# Order the phonon pairs by their effect on the permittivity

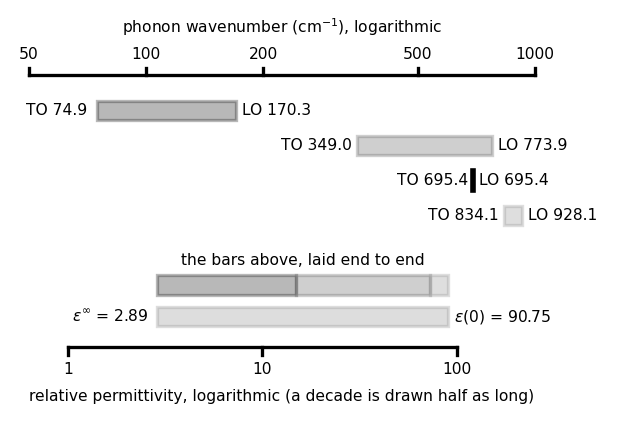

The four upper rows are zone-centre phonons of a harmonic model crystal, a cubic $AB$O$_3$ arrangement with round-number parameters that represent no particular material. Each bar runs from a transverse (TO) to a longitudinal (LO) wavenumber, for polarization along one cube axis.

**Task.** Use only the lengths and positions of the bars.

1. Which row carries no dipole along this axis?
2. Order the other rows by the factor each contributes to $\varepsilon(0)/\varepsilon^\infty$, the static permittivity over the clamped-ion one.
3. Is this also the order, and the proportion, of the TO modes' additive contributions to $\varepsilon(0)$?

**Line of reasoning**

1. A polar mode is stiffened by its own depolarizing field when it is longitudinal. The row with no length feels no such field, so its mode charge is zero.

2. The Lyddane–Sachs–Teller relation multiplies squared frequency ratios:

$$\frac{\varepsilon(0)}{\varepsilon^\infty}=\prod_m\left(\frac{\omega_{\mathrm{LO},m}}{\omega_{\mathrm{TO},m}}\right)^2 .$$

On a logarithmic axis the product becomes a sum of lengths, and the square is absorbed by drawing a permittivity decade half as long. A longer bar therefore means a larger factor. The order is first, second, fourth row, with the first two nearly tied.

The two lower bars bring separate quantities together. In a laboratory, the upper one could come from infrared reflectivity, the lower one from a capacitance and a refractive index. Here $\varepsilon(0)$ was calculated without the LO frequencies, so the matching right-hand ends are a real check. The common length is about 1.5 permittivity decades, a factor of about 30.

3. The order survives, but the near tie does not. At a TO mode's frequency, modes far above still respond almost statically, while those far below no longer follow. So lay the bars end to end again, highest frequency first: fourth, second, first row. Their rises on the permittivity axis are about 0.7, 14 and 73. The softest mode's bar is hardly longer than the second, but it multiplies a larger starting value. Where it is drawn, at the left-hand end, it rises by only about 12.

This estimate treats the modes as well separated. The exact contributions, 0.1, 11.6 and 76.1, follow from the poles of the undamped permittivity

$$\varepsilon(\omega)=\varepsilon^\infty\prod_m\frac{\omega_{\mathrm{LO},m}^2-\omega^2}{\omega_{\mathrm{TO},m}^2-\omega^2}.$$

The factors in question 2 belong to a chosen pairing. Extend the black mark upward: it cuts the bar above it in two. Pairing strictly by rank would assign those pieces to different TO modes, one of them the silent mode. The total length and the additive contributions would stay the same, because neither product depends on the pairing. With $\varepsilon^\infty$, the complete LO–TO spectrum fixes both $\varepsilon(0)$ and its division among the modes.